\section*{Question}

\textbf{How does a sealed dose spread when the diffusivity grows with concentration?}

I am planning the drive-in of an arsenic emitter in silicon. After predeposition a dose $Q$ per unit area lies in a thin layer under the surface, and a cap keeps it from escaping. My model for the diffusivity is $D=D_i\,(N/n_i)^m$, with $m=1$ for the emitter. With a constant $D$ I would use a Gaussian and scale all lengths by $\sqrt{Dt}$, but here $D$ falls as the layer spreads, so I do not know which value to put under the root.

How do I derive the profile, its depth and its surface concentration from the diffusion equation, for general $m$ and for $m=1$? And how much does the answer depend on the shape of the predeposited layer?

\section*{Answer}

The profile ends at a sharp front whose depth grows as $(Q^mD_it/n_i^m)^{1/(m+2)}$, and for $m=1$ it is an inverted parabola. The exponent follows from a scaling symmetry, the shape and the prefactor from two integrations, and the effect of the starting layer from a comparison of cumulative doses.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The wafer fills the half-space $x\ge 0$, with $x$ the depth. The dopant concentration $N(x,t)\ge 0$ depends on depth and time. All of the dopant is mobile, and none is created or removed in the bulk.
\item The flux, counted positive into the wafer, is $J=-D(N)\,\partial N/\partial x$, with
\begin{equation}
D(N)=D_i\left(\frac{N}{n_i}\right)^{m},\qquad m>0 .
\label{eq:D}
\end{equation}
Here $n_i$ is the intrinsic carrier concentration at the drive-in temperature and $D_i$ is the diffusivity at $N=n_i$. Both are constants. The law is taken to hold at all concentrations, down to $N=0$.
\item The surface is sealed, $J(0,t)=0$. At large depth $N$ and $J$ vanish fast enough for the integrals below to converge.
\item For $t>0$, $N$ and $J$ are continuous and piecewise smooth. The dopant content of any depth interval changes at the rate at which dopant flows in through its ends.
\item The dose $Q$ starts at the surface, in the sense that its mean depth $Q^{-1}\int_0^\infty xN\,dx$ tends to zero as $t\to0$. I call this the point source. Section 7 replaces it by a layer of finite thickness.
\end{enumerate}

With the abbreviation $K=D_i/n_i^m$, the conservation law $\partial N/\partial t=-\partial J/\partial x$ reads
\begin{equation}
\frac{\partial N}{\partial t}=K\,\frac{\partial}{\partial x}\left(N^m\frac{\partial N}{\partial x}\right)
\label{eq:pde}
\end{equation}
wherever $N$ is smooth. The flux vanishes at both ends of the half-space, so the dose keeps its initial value:
\begin{equation}
\int_0^\infty N(x,t)\,dx=Q .
\label{eq:dose}
\end{equation}

\subsection*{2. The scaling symmetry fixes the exponent}

Let $N(x,t)$ be a solution, take any $\lambda>0$, and form
\begin{equation}
\tilde N(x,t)=\lambda\,N(\lambda x,\lambda^{k}t).
\end{equation}
The factor $\lambda$ in front compensates the compression of the depth axis, so $\tilde N$ has the same dose $Q$. It also has a sealed surface and starts from the point source. When $\tilde N$ is inserted in \eqref{eq:pde}, the left side acquires the factor $\lambda^{1+k}$. The right side acquires $\lambda^{m+1}$ from the concentrations and $\lambda^2$ from the two derivatives. Hence $\tilde N$ solves the same problem if $k=m+2$.

I look for a solution that this transformation leaves unchanged; Section 6 proves that the problem has no other. In such a solution, depths grow as $t^{1/(m+2)}$ and concentrations fall as $t^{-1/(m+2)}$, as one sees by choosing $\lambda$ proportional to $t^{-1/(m+2)}$. The product $KQ^mt$ has the dimension of a length to the power $m+2$, because $D_it$ is an area and $Q/n_i$ is a length. We can therefore write
\begin{equation}
N(x,t)=\frac{Q}{\ell}\,f(\xi),\qquad \xi=\frac{x}{\ell},\qquad
\ell(t)=\left(KQ^mt\right)^{1/(m+2)},
\label{eq:ansatz}
\end{equation}
with a dimensionless function $f$. The dose condition \eqref{eq:dose} becomes $\int_0^\infty f\,d\xi=1$.

\subsection*{3. Two integrations give the shape}

From \eqref{eq:ansatz}, $d\ell/dt=\ell/[(m+2)t]$. Time enters $N$ through the prefactor $1/\ell$ and through $\xi$, so, with a prime for $d/d\xi$,
\begin{equation}
\frac{\partial N}{\partial t}
=-\frac{Q}{\ell^2}\frac{d\ell}{dt}\,\left(f+\xi f'\right)
=-\frac{Q}{(m+2)\,t\,\ell}\,(\xi f)' .
\end{equation}
Using $KQ^m=\ell^{m+2}/t$, the flux and its gradient are
\begin{equation}
J=-\frac{KQ^{m+1}}{\ell^{m+2}}\,f^mf'=-\frac{Q}{t}\,f^mf',\qquad
-\frac{\partial J}{\partial x}=\frac{Q}{t\,\ell}\,\left(f^mf'\right)' .
\label{eq:Jf}
\end{equation}
The common factor $Q/(t\ell)$ cancels from \eqref{eq:pde}, which leaves the ordinary differential equation
\begin{equation}
\left(f^mf'\right)'+\frac{(\xi f)'}{m+2}=0 .
\label{eq:ode}
\end{equation}
Both terms are derivatives, so $f^mf'+\xi f/(m+2)$ is constant on each smooth piece. It is continuous by premise 4, so the constant is the same on all pieces. At $\xi=0$ the first term vanishes because the surface is sealed, and the second vanishes because $f(0)$ is finite. The constant is thus zero:
\begin{equation}
f^mf'=-\frac{\xi f}{m+2}.
\label{eq:first}
\end{equation}

Where $f>0$ we may divide by $f$. Since $f^{m-1}f'=(f^m)'/m$, this gives
\begin{equation}
\left(f^m\right)'=-\frac{m\,\xi}{m+2},
\qquad\text{hence}\qquad
f^m=\frac{m}{2(m+2)}\left(\xi_f^2-\xi^2\right),
\label{eq:f}
\end{equation}
where the constant of integration is written in terms of the point $\xi_f$ at which $f$ reaches zero.

By \eqref{eq:first}, $f$ decreases wherever it is positive. A continuous non-negative function with this property cannot rise again once it has reached zero. So \eqref{eq:f} holds from the surface to $\xi_f$, and $f=0$ for $\xi\ge\xi_f$. The dopant occupies a layer of finite depth $x_f=\xi_f\ell$, the front. In the original variables,
\begin{equation}
N(x,t)=
\begin{cases}
N_s\left(1-x^2/x_f^2\right)^{1/m}, & 0\le x<x_f,\\[2pt]
0, & x\ge x_f,
\end{cases}
\label{eq:profile}
\end{equation}
where $N_s(t)=N(0,t)$ is the surface concentration.

\subsection*{4. The dose fixes the prefactor}

Define the shape integral
\begin{equation}
I_m=\int_0^1\left(1-u^2\right)^{1/m}du
=\frac12\int_0^1 s^{-1/2}(1-s)^{1/m}ds
=\frac{\sqrt{\pi}\;\Gamma(1+1/m)}{2\,\Gamma(3/2+1/m)} .
\label{eq:Im}
\end{equation}
The second form follows from $s=u^2$, and the third is Euler's beta integral with $\Gamma(1/2)=\sqrt\pi$. Inserting \eqref{eq:f} in $\int_0^\infty f\,d\xi=1$ and putting $\xi=\xi_fu$ gives
\begin{equation}
\left[\frac{m}{2(m+2)}\right]^{1/m}\xi_f^{\,1+2/m}\,I_m=1 .
\end{equation}
Raising this to the power $m$ yields $\xi_f^{m+2}=2(m+2)/(m\,I_m^m)$. With $x_f=\xi_f\ell$, the front lies at
\begin{equation}
\boxed{\;x_f=\left[\frac{2(m+2)}{m\,I_m^{\,m}}\;\frac{Q^mD_i\,t}{n_i^m}\right]^{1/(m+2)}\;}
\label{eq:front}
\end{equation}
Integrating \eqref{eq:profile} over depth gives $Q=I_mN_sx_f$, so the surface concentration is
\begin{equation}
N_s=\frac{Q}{I_m\,x_f}
=\left[\frac{m}{2(m+2)\,I_m^2}\;\frac{Q^2n_i^m}{D_i\,t}\right]^{1/(m+2)} .
\label{eq:Ns}
\end{equation}
At a fixed time, the depth scales with the dose as $Q^{m/(m+2)}$ and the surface concentration as $Q^{2/(m+2)}$.

These formulas also tell you which diffusivity belongs under the root. Substitute $Q/I_m=N_sx_f$ in \eqref{eq:front}, raise both sides to the power $m+2$, and cancel $x_f^m$:
\begin{equation}
x_f^2=\frac{2(m+2)}{m}\,D_s\,t,\qquad D_s=D_i\left(\frac{N_s}{n_i}\right)^m .
\label{eq:Ds}
\end{equation}
The depth is a fixed multiple of $\sqrt{D_st}$, where $D_s$ is the diffusivity at the surface at the time $t$. Since $D_s$ falls as $t^{-m/(m+2)}$, the front advances more slowly than $\sqrt t$.

\subsection*{5. The front, and the limit of constant diffusivity}

Near the front, \eqref{eq:profile} behaves as $(x_f-x)^{1/m}$. Its slope there is zero for $m<1$, finite for $m=1$ and infinite for $m>1$. The profile is therefore not smooth in general, and premise 4 has to be verified across the front. Combining \eqref{eq:Jf} with \eqref{eq:first} gives
\begin{equation}
J=\frac{x\,N}{(m+2)\,t}.
\label{eq:flux}
\end{equation}
The flux goes to zero together with $N$, so both are continuous at $x_f$. For fixed depths $a<x_f<b$, Leibniz's rule gives
\begin{equation}
\frac{d}{dt}\int_a^bN\,dx
=N(x_f,t)\,\frac{dx_f}{dt}+J(a,t)-J(x_f,t)
=J(a,t)-J(b,t),
\end{equation}
because $N(x_f,t)$, $J(x_f,t)$ and $J(b,t)$ all vanish. This is the balance that premise 4 demands. Premise 5 holds too, since the mean depth is less than $x_f$, which tends to zero with $t$.

By \eqref{eq:flux}, the mean dopant velocity $J/N$ is $x/[(m+2)t]$. At the front it equals $dx_f/dt$, so the front moves with the dopant just behind it.

To recover the Gaussian, use \eqref{eq:Ds} to write the profile as
\begin{equation}
N=N_s\left[1-\frac{m\,x^2}{2(m+2)\,D_s\,t}\right]^{1/m}
\end{equation}
and let $m\to0$. Stirling's formula gives $\Gamma(z+1/2)/\Gamma(z)\sim\sqrt z$ for large $z$, so \eqref{eq:Im} gives $I_m^2/m\to\pi/4$. Then \eqref{eq:Ns} gives $N_s\to Q/\sqrt{\pi D_it}$, and consequently $D_s\to D_i$. With $(1-my)^{1/m}\to e^{-y}$,
\begin{equation}
N\to\frac{Q}{\sqrt{\pi D_it}}\,\exp\left(-\frac{x^2}{4D_it}\right).
\label{eq:gauss}
\end{equation}
In this limit the front recedes to infinite depth as $x_f\sim\sqrt{4D_it/m}$.

Compared with the Gaussian \eqref{eq:gauss} of the same dose and surface concentration, the profiles \eqref{eq:profile} are flatter near the surface and end at a front instead of a tail. The figure shows $N/N_s$ against $xN_s/Q$ for the Gaussian and for $m=1/2$, $1$ and $2$; in these variables each curve is independent of time and encloses unit area. As $m$ grows, the profile becomes more box-like and the front, at $xN_s/Q=1/I_m$, moves inward, with a slope that is zero for $m=1/2$, finite for $m=1$ and infinite for $m=2$.

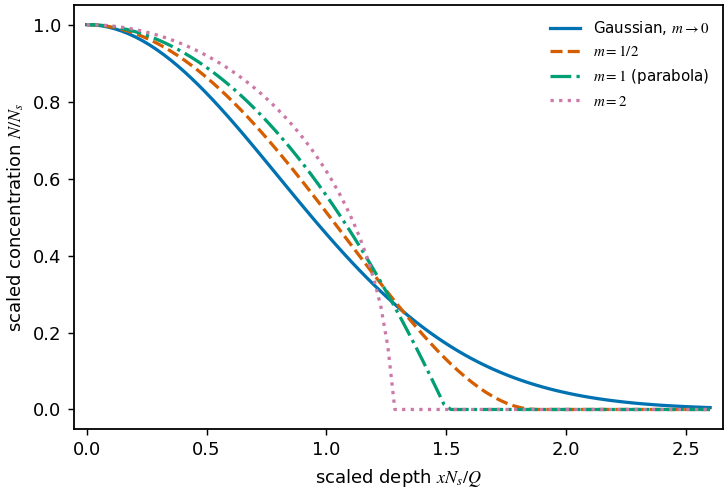

\subsection*{6. Comparison of two solutions, and uniqueness}

Define the dose lying between the surface and depth $x$, and the integral of the diffusivity over concentration:
\begin{equation}
M(x,t)=\int_0^xN(x',t)\,dx',\qquad \Phi(N)=\frac{K\,N^{m+1}}{m+1}.
\end{equation}
Then $J=-\partial\Phi/\partial x$, and the balance for the interval from the sealed surface to $x$ is
\begin{equation}
\frac{\partial M}{\partial t}=-J=\frac{\partial\Phi(N)}{\partial x}.
\label{eq:M}
\end{equation}

Take two solutions $N_1$ and $N_2$ that satisfy premises 1 to 4 and have the same dose. Put $W=M_1-M_2$, which vanishes at the surface and at infinite depth, and let $W_+=\max(W,0)$. The quantity
\begin{equation}
E(t)=\frac12\int_0^\infty W_+^2\,dx
\end{equation}
is non-negative, and $E=0$ is equivalent to $M_1\le M_2$ at all depths. Differentiate $E$, insert \eqref{eq:M} and integrate by parts. The boundary terms vanish with $W$, and $\partial W/\partial x=N_1-N_2$, so
\begin{equation}
\begin{aligned}
\frac{dE}{dt}&=\int_0^\infty W_+\,\frac{\partial}{\partial x}\left[\Phi(N_1)-\Phi(N_2)\right]dx\\
&=-\int_{W>0}\left(N_1-N_2\right)\left[\Phi(N_1)-\Phi(N_2)\right]dx\;\le\;0 .
\end{aligned}
\end{equation}
The inequality holds because $\Phi$ is an increasing function, so the two factors in the last integrand have the same sign. If $E$ starts at zero, it stays at zero. This is the comparison rule: \emph{if $M_1\le M_2$ at all depths initially, the same is true at all later times.}

Now let $N_2$ start from the point source. Since $M_1\le Q$, we have $W_+\le Q-M_2\le Q$, and therefore
\begin{equation}
E\le\frac Q2\int_0^\infty\left(Q-M_2\right)dx=\frac Q2\int_0^\infty x\,N_2\,dx ,
\end{equation}
where the last step is an integration by parts. The right side tends to zero as $t\to0$ by premise 5. Hence $M_1\le M_2$ for every solution $N_1$ with the same dose. If $N_1$ also starts from the point source, the roles can be exchanged, so $M_1=M_2$ and $N_1=N_2$. The profile \eqref{eq:profile} is thus the unique solution under premises 1 to 5.

\subsection*{7. A predeposited layer of finite thickness}

Replace premise 5 by the following: the initial concentration does not increase with depth, vanishes beyond a depth $w$, and contains the dose $Q$. Its shape is otherwise arbitrary. Let $N$ and $M$ belong to this layer, and let $M_*$ be the cumulative dose of the point-source solution, whose front and surface concentration remain $x_f$ and $N_s$. Section 6 already gives $M(x,t)\le M_*(x,t)$.

For a bound on the other side, note that $M(x,0)$ is concave, with $M(0,0)=0$ and $M(w,0)=Q$. A concave function lies on or above its chord, so $M(x,0)\ge Q\min(x/w,1)$. Choose the age $t_0$ at which the point-source solution has $N_s=Q/w$. By \eqref{eq:Ns},
\begin{equation}
t_0=\frac{m}{2(m+2)\,I_m^2}\;\frac{n_i^m\,w^{m+2}}{D_i\,Q^m}.
\label{eq:t0}
\end{equation}
At that age the point-source concentration nowhere exceeds $Q/w$, so $M_*(x,t_0)\le Q\min(x/w,1)\le M(x,0)$. Equation \eqref{eq:pde} is unchanged by a shift of the time origin, so the comparison rule applies and gives
\begin{equation}
M_*(x,t+t_0)\le M(x,t)\le M_*(x,t).
\label{eq:sandwich}
\end{equation}

Let $X(t)$ be the front of the layer, the smallest depth at which $M=Q$. The left inequality forces $M=Q$ at $x_f(t+t_0)$, and the right one forces $M<Q$ at depths less than $x_f(t)$. Dividing \eqref{eq:sandwich} by $x$ and letting $x\to0$ bounds the surface concentration as well. With the power laws \eqref{eq:front} and \eqref{eq:Ns},
\begin{equation}
\begin{aligned}
1&\le\frac{X(t)}{x_f(t)}\le\left(1+\frac{t_0}{t}\right)^{1/(m+2)},\\
\left(1+\frac{t_0}{t}\right)^{-1/(m+2)}&\le\frac{N(0,t)}{N_s(t)}\le1 .
\end{aligned}
\label{eq:bounds}
\end{equation}
Both ratios tend to one as $t/t_0$ grows, whatever the shape of the starting layer within this class. Since $(1+y)^{1/(m+2)}\le1+y/(m+2)$ for $y\ge0$, the front lies deeper than \eqref{eq:front} by a fraction of at most $t_0/[(m+2)t]$.

\subsection*{8. The case $m=1$}

Here $I_1=\int_0^1(1-u^2)\,du=2/3$, and the numerical factor in \eqref{eq:front} is $6/(2/3)=9$. Equations \eqref{eq:profile}, \eqref{eq:front} and \eqref{eq:Ns} become
\begin{equation}
\boxed{\;N=N_s\left(1-\frac{x^2}{x_f^2}\right),\qquad
x_f^3=\frac{9\,Q\,D_i\,t}{n_i},\qquad
N_s=\frac{3Q}{2x_f}\;}
\label{eq:m1}
\end{equation}
for $x<x_f$, with $N=0$ beyond. Doubling the depth takes eight times as long at fixed dose, and doubling the dose at fixed time multiplies the depth by $2^{1/3}$. Equations \eqref{eq:Ds} and \eqref{eq:t0} reduce to
\begin{equation}
x_f^2=6D_st,\qquad t_0=\frac{3\,n_i\,w^3}{8\,D_i\,Q}.
\label{eq:m1b}
\end{equation}

You can confirm \eqref{eq:m1} by substitution. It implies $N_s/x_f^2=1/(6Kt)$, so $N=N_s-x^2/(6Kt)$, with $N_s\propto t^{-1/3}$. The two sides of \eqref{eq:pde} are then
\begin{equation}
\begin{aligned}
\frac{\partial N}{\partial t}&=-\frac{N_s}{3t}+\frac{x^2}{6Kt^2},\\
K\left[\left(\frac{\partial N}{\partial x}\right)^2+N\frac{\partial^2N}{\partial x^2}\right]
&=\frac{x^2}{9Kt^2}-\frac{N_s}{3t}+\frac{x^2}{18Kt^2},
\end{aligned}
\end{equation}
and they agree because $1/9+1/18=1/6$.

For the junction, add the premise that the wafer contains a uniform, immobile acceptor concentration $N_B<N_s$ that does not alter \eqref{eq:D}. Define the junction depth $x_j$ by $N=N_B$. Then
\begin{equation}
x_j=x_f\sqrt{1-\frac{N_B}{N_s}} .
\label{eq:xj}
\end{equation}
A recipe for prescribed $x_j$ and $N_s$ follows by solving \eqref{eq:xj}, \eqref{eq:m1} and \eqref{eq:m1b} in turn for the front, the dose and the time:
\begin{equation}
x_f=\frac{x_j}{\sqrt{1-N_B/N_s}},\qquad Q=\frac23N_sx_f,\qquad t=\frac{n_i\,x_f^2}{6\,D_i\,N_s}.
\label{eq:recipe}
\end{equation}

Integrating the parabola gives $M_*=Q\,(3u-u^3)/2$ with $u=x/x_f\le1$. If $N_s>n_i$, the concentration falls to $n_i$ at $u_i=\sqrt{1-n_i/N_s}$. The fraction of the dose lying deeper, where \eqref{eq:D} makes $D$ smaller than $D_i$, is
\begin{equation}
\varphi=1-\frac{3u_i-u_i^3}{2}=\frac{(1-u_i)^2\,(2+u_i)}{2}.
\label{eq:phi}
\end{equation}

\subsection*{9. Numerical illustration: a model arsenic emitter}

Model the arsenic emitter in silicon by $m=1$, with the assumed values $D_i=2 \times 10^{-15}\ \mathrm{cm^2/s}$ and $n_i=10^{19}\ \mathrm{cm^{-3}}$ at the drive-in temperature. The results below belong to this model. Take a dose $Q=3 \times 10^{15}\ \mathrm{cm^{-2}}$, a drive-in time $t=3600\ \mathrm{s}$ and a base doping $N_B=10^{18}\ \mathrm{cm^{-3}}$.

For the point source, \eqref{eq:m1} gives
\begin{equation}
\begin{aligned}
x_f&=\left(\frac{9QD_it}{n_i}\right)^{1/3}=268.9\ \mathrm{nm},\\
N_s&=\frac{3Q}{2x_f}=1.67 \times 10^{20}\ \mathrm{cm^{-3}} .
\end{aligned}
\end{equation}
At the end of the drive-in the surface diffusivity is enhanced by the factor $N_s/n_i=16.7$, to $D_s=3.35 \times 10^{-14}\ \mathrm{cm^2/s}$, and $\sqrt{6D_st}$ reproduces the front depth. By \eqref{eq:xj} the junction lies at $x_j=268.1\ \mathrm{nm}$. The concentration exceeds $n_i$ down to a depth of $260.7\ \mathrm{nm}$, and by \eqref{eq:phi} the share of the dose beyond that depth is $0.14\,\%$.

Now let the dose start in a predeposited layer of thickness $w=60\ \mathrm{nm}$, with any profile that does not increase with depth. Equation \eqref{eq:m1b} gives $t_0=135\ \mathrm{s}$, and the bounds \eqref{eq:bounds} become
\begin{equation}
\begin{aligned}
268.9\ \mathrm{nm}&\le X\le 272.2\ \mathrm{nm},\\
1.65 \times 10^{20}\ \mathrm{cm^{-3}}&\le N(0,t)\le 1.67 \times 10^{20}\ \mathrm{cm^{-3}} .
\end{aligned}
\end{equation}
For every such starting layer, the front of the model emitter lies deeper than the point-source value by at most $1.23\,\%$.